Alloy composition under Ga loss: AlGaN by plasma-assisted MBE at 780 °C

Conventions

The alloy is written AlₓGa₁₋ₓN, so x is the fraction of cation sites that hold Al. Fluxes and loss rates count atoms per area and time, in cm⁻² s⁻¹. One bilayer is one plane of cations together with its plane of nitrogen. The growth rate R counts bilayers per second, and v = dR is the same rate as a thickness per time, with d the height of a bilayer. Temperatures T in the formulas are absolute: the Celsius reading plus 273.15 K.

PROBLEM

An AlGaN barrier is grown at 780 °C with active nitrogen in excess. The incident fluxes are

J_Al = 1.5 × 10¹⁴ cm⁻² s⁻¹
J_Ga = 4.5 × 10¹⁴ cm⁻² s⁻¹
J_N = 8.0 × 10¹⁴ cm⁻² s⁻¹ (active nitrogen atoms)

The model of the surface has these premises:

1. Every incident Al or Ga atom sticks on arrival. Al never leaves again.
2. Ga leaves for the vacuum at the net rate D_Ga(T). This rate includes Ga that the crystal releases. It depends on temperature alone, as long as the Ga flux covers it.
3. At 780 °C the loss rate has the assumed value D_Ga = 1.0 × 10¹⁴ cm⁻² s⁻¹. Its temperature dependence is D_Ga ∝ exp(−E/kT) with an assumed energy E = 3 eV.
4. The film is coherent with its substrate. Its cations form a triangular lattice in each plane, with an assumed spacing a = 0.32 nm. The bilayer height has the assumed value d = 0.26 nm for every x.
5. The number of metal atoms waiting on the surface is steady from the moment the shutters open. No metal accumulates.

Find:

(a) the Al fraction x and the growth rate, and compare them with the values for no Ga loss;
(b) the shutter time for a barrier of 96 bilayers, and the number of bilayers obtained if the time is computed without Ga loss;
(c) the Ga flux that gives x = 0.25 at the same Al flux and temperature;
(d) the change of x if the substrate is 10 K hotter than intended, with the original fluxes;
(e) the Ga loss, the composition and the temperature in a later run, in which the RHEED intensity oscillates with a period of (2.4 ± 0.05) s. The fluxes are the original ones, and one oscillation corresponds to one bilayer.

SOLUTION

Step 1. Count the atoms

Take one unit of surface area. Let N_Ga be the number of Ga atoms in the film below it, and n_Ga the number of Ga atoms waiting on the surface. Atoms enter this total from the beam and leave it for the vacuum:

d(N_Ga + n_Ga)/dt = J_Ga − D_Ga

An exchange between film and surface layer cancels in the sum. This is why the net loss to the vacuum suffices, whatever path the lost atoms took. By premise 5, dn_Ga/dt = 0, so the film gains Ga at the rate

r_Ga = J_Ga − D_Ga

The same count for Al has no loss term:

r_Al = J_Al

The film therefore gains cations at the total rate

S = r_Al + r_Ga = J_Al + J_Ga − D_Ga

Each cation in the nitride needs one nitrogen atom. The nitrogen supply does not limit growth if J_N > S. Here

J_Al + J_Ga = 6.00 × 10¹⁴ cm⁻² s⁻¹

which is below J_N. Since D_Ga is positive, S is smaller still, and the condition holds.

Step 2. Composition

In steady growth, each new layer receives Al and Ga in the ratio of their incorporation rates. The Al fraction is

x = r_Al/(r_Al + r_Ga) = J_Al/(J_Al + J_Ga − D_Ga)     [1]

The formula applies for 0 ≤ D_Ga ≤ J_Ga. At D_Ga = 0 it gives the flux ratio J_Al/(J_Al + J_Ga). At D_Ga = J_Ga no Ga remains in the film, and x = 1. In between, x rises with the loss, because the derivative is positive:

dx/dD_Ga = J_Al/S² = x²/J_Al     [2]

Step 3. Growth rate

A bilayer is complete when its cation sites are full. The unit cell of the triangular lattice is a rhombus with side a and angle 60°. It has the area (√3/2)a² and contains one site, so the site density is

n_s = 2/(√3 a²) = 1.13 × 10¹⁵ cm⁻²

The growth rate is the cation rate divided by this density:

R = S/n_s = (J_Al + J_Ga − D_Ga)/n_s     [3]

Coherence fixes a and hence n_s, so R is proportional to S even though x changes with S. The thickness rate v = dR shares this proportionality because d is constant in the model.

Multiplying [1] by [3] gives

xR = J_Al/n_s     [4]

The loss does not appear in this product. Ga loss leaves the Al supply per time unchanged and spreads it over fewer bilayers. The film becomes richer in Al by the same factor by which it grows more slowly.

(a) Composition and growth rate

The cation rate is

S = (1.5 × 10¹⁴ + 4.5 × 10¹⁴ − 1.0 × 10¹⁴) cm⁻² s⁻¹ = 5.00 × 10¹⁴ cm⁻² s⁻¹

From [1],

x = (1.5 × 10¹⁴ cm⁻² s⁻¹)/(5.00 × 10¹⁴ cm⁻² s⁻¹) = 0.300

From [3],

R = (5.00 × 10¹⁴ cm⁻² s⁻¹)/(1.13 × 10¹⁵ cm⁻²) = 0.443 s⁻¹

v = dR = 0.26 nm × 0.443 s⁻¹ = 0.115 nm/s

Without Ga loss the same fluxes would give

x₀ = J_Al/(J_Al + J_Ga) = 0.250
R₀ = (J_Al + J_Ga)/n_s = 0.532 s⁻¹

The loss raises the Al fraction from 0.250 to 0.300 and lowers the growth rate by 16.7 %. As a check on [4], both products xR and x₀R₀ equal 0.133 s⁻¹.

(b) Shutter time

A barrier of N bilayers takes the time t = N/R. For N = 96,

t = 96/(0.443 s⁻¹) = 217 s

Its thickness is Nd = 25.0 nm.

If the Ga loss is left out of the calculation, the time comes out as

t₀ = N/R₀ = 180 s

The film nevertheless grows at the rate R. When the shutters close after t₀, the number of bilayers is

N′ = Rt₀ = N R/R₀ = 96 × 0.833 = 80

The barrier is then 4.16 nm too thin. Its Al fraction is still 0.300, because [1] contains no growth time. A corrected shutter time repairs the thickness but not the composition. The composition requires a change of flux or temperature.

(c) Ga flux for a chosen composition

Solve [1] for the Ga flux. Multiplying by the denominator and dividing by x gives

J_Al + J_Ga − D_Ga = J_Al/x

J_Ga = J_Al(1 − x)/x + D_Ga     [5]

The first term is the Ga that must enter the film. The second replaces what the surface loses. For x = 0.25,

J_Ga = 1.5 × 10¹⁴ cm⁻² s⁻¹ × (1 − 0.25)/0.25 + 1.0 × 10¹⁴ cm⁻² s⁻¹ = 5.50 × 10¹⁴ cm⁻² s⁻¹

The total metal flux is now 7.00 × 10¹⁴ cm⁻² s⁻¹. It remains below J_N, so nitrogen is still in excess.

The target equals the loss-free value x₀ of part (a). The required increase of the Ga flux is therefore the loss rate itself, 1.00 × 10¹⁴ cm⁻² s⁻¹. The growth rate also returns to its loss-free value:

R = J_Al/(x n_s) = 0.532 s⁻¹

(d) A substrate that is too hot

Let T₁ = 1053.15 K be the intended temperature and T₂ = 1063.15 K the actual one. Premise 3 gives

D_Ga(T₂) = D_Ga(T₁) exp[(E/k)(1/T₁ − 1/T₂)]     [6]

The exponent is 0.311, so

D_Ga(T₂) = 1.36 × 10¹⁴ cm⁻² s⁻¹

With the original fluxes,

S = 4.64 × 10¹⁴ cm⁻² s⁻¹
x = J_Al/S = 0.324
R = S/n_s = 0.411 s⁻¹

The Al fraction rises by 0.0236, and the growth rate falls by 7.29 %.

A linear estimate shows where this sensitivity comes from. Differentiating the exponential gives dD_Ga/dT = D_Ga E/(kT²). With [2] and the chain rule,

dx/dT = (x²/J_Al) D_Ga E/(kT²)     [7]

At T₁ this slope is 0.00188 K⁻¹. Multiplied by 10 K, it predicts a rise of 0.0188, less than the full result.

The sign of the difference follows from the curvatures. The second derivative of x with respect to D_Ga is 2J_Al/S³, which is positive. The second derivative of D_Ga with respect to T is

d²D_Ga/dT² = D_Ga (E/(kT³)) (E/(kT) − 2)

It is positive here because E/(kT) is 33.1 at T₁ and 32.7 at T₂, and it exceeds 2 throughout the interval. Since x also increases with D_Ga, the curve x(T) bends upward and lies above its tangent at T₁.

The plot below shows x against the temperature deviation T − T₁, with the fluxes fixed at J_Al = 1.5 × 10¹⁴ cm⁻² s⁻¹ and J_Ga = 4.5 × 10¹⁴ cm⁻² s⁻¹, the loss rate at T₁ at 1.0 × 10¹⁴ cm⁻² s⁻¹ and E at 3 eV. The full result and its tangent touch at T₁ and separate on both sides, with a visible gap at the 10 K of this part. Towards lower temperatures the full curve flattens and approaches the loss-free value x₀.

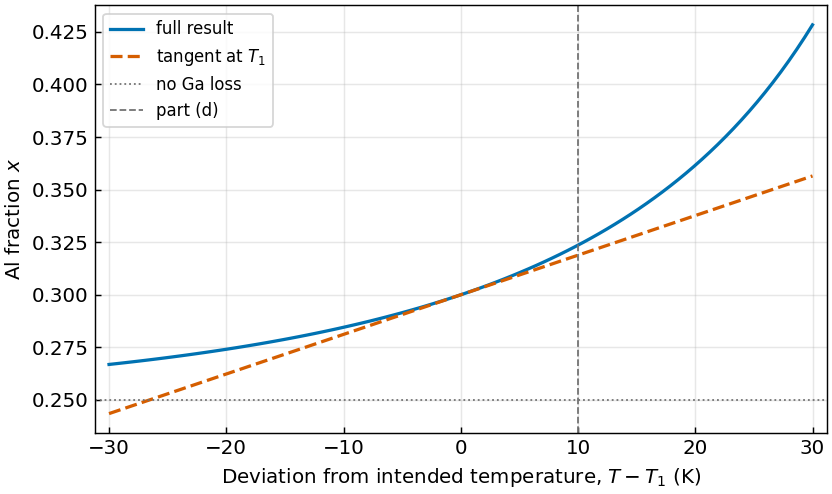

(e) Reading the loss from RHEED

One oscillation per bilayer means that the period is τ = 1/R. For the growth in part (a) this would be

τ = 1/(0.443 s⁻¹) = 2.26 s

The observed period of 2.4 s is longer, so the film grows more slowly. The observed cation rate is

S = n_s/τ = (1.13 × 10¹⁵ cm⁻²)/(2.4 s) = 4.70 × 10¹⁴ cm⁻² s⁻¹

With the fluxes unchanged, the missing cations are lost Ga:

D_Ga = J_Al + J_Ga − n_s/τ = 1.30 × 10¹⁴ cm⁻² s⁻¹     [8]

The composition follows from [4] with R = 1/τ:

x = J_Al τ/n_s = 0.319     [9]

Equation [9] needs neither J_Ga nor D_Ga. Once the Al flux and the site density are known, the period alone gives the composition.

To find the temperature T₃ of this run, put the new loss rate into [6] and take the logarithm:

1/T₃ = 1/T₁ − (k/E) ln[D_Ga(T₃)/D_Ga(T₁)]     [10]

T₃ = 1061.6 K

This corresponds to 788.5 °C, which is 8.5 K above the intended temperature. The result rests on the assumed E and on the assumed loss rate at T₁.

The uncertainty δτ = 0.05 s passes into the results as follows, to first order and with all other quantities held fixed:

δx = x δτ/τ = 0.0067
δD_Ga = n_s δτ/τ² = 9.8 × 10¹² cm⁻² s⁻¹
δT₃ = (kT₃²/E) δD_Ga/D_Ga = 2.4 K

The relative uncertainty of x equals that of the period, 2.1 %. For the loss rate it is 7.5 %, larger by the factor S/D_Ga = 3.61. The reason is that [8] obtains D_Ga as a difference of two larger rates, while [9] contains no difference.

RESULTS

(a) x = 0.300, R = 0.443 bilayers per second, v = 0.115 nm/s. Without Ga loss: x₀ = 0.250, R₀ = 0.532 bilayers per second.
(b) t = 217 s. The time computed without Ga loss gives 80 bilayers instead of 96.
(c) J_Ga = 5.50 × 10¹⁴ cm⁻² s⁻¹.
(d) x rises from 0.300 to 0.324.
(e) D_Ga = 1.30 × 10¹⁴ cm⁻² s⁻¹, x = 0.319, and the substrate is 8.5 K too hot.

These are results of the model with its assumed loss rate, energy and lattice dimensions. For another run with nitrogen excess and 0 ≤ D_Ga ≤ J_Ga, replace the inputs and use [1] for the composition and [3] for the growth rate.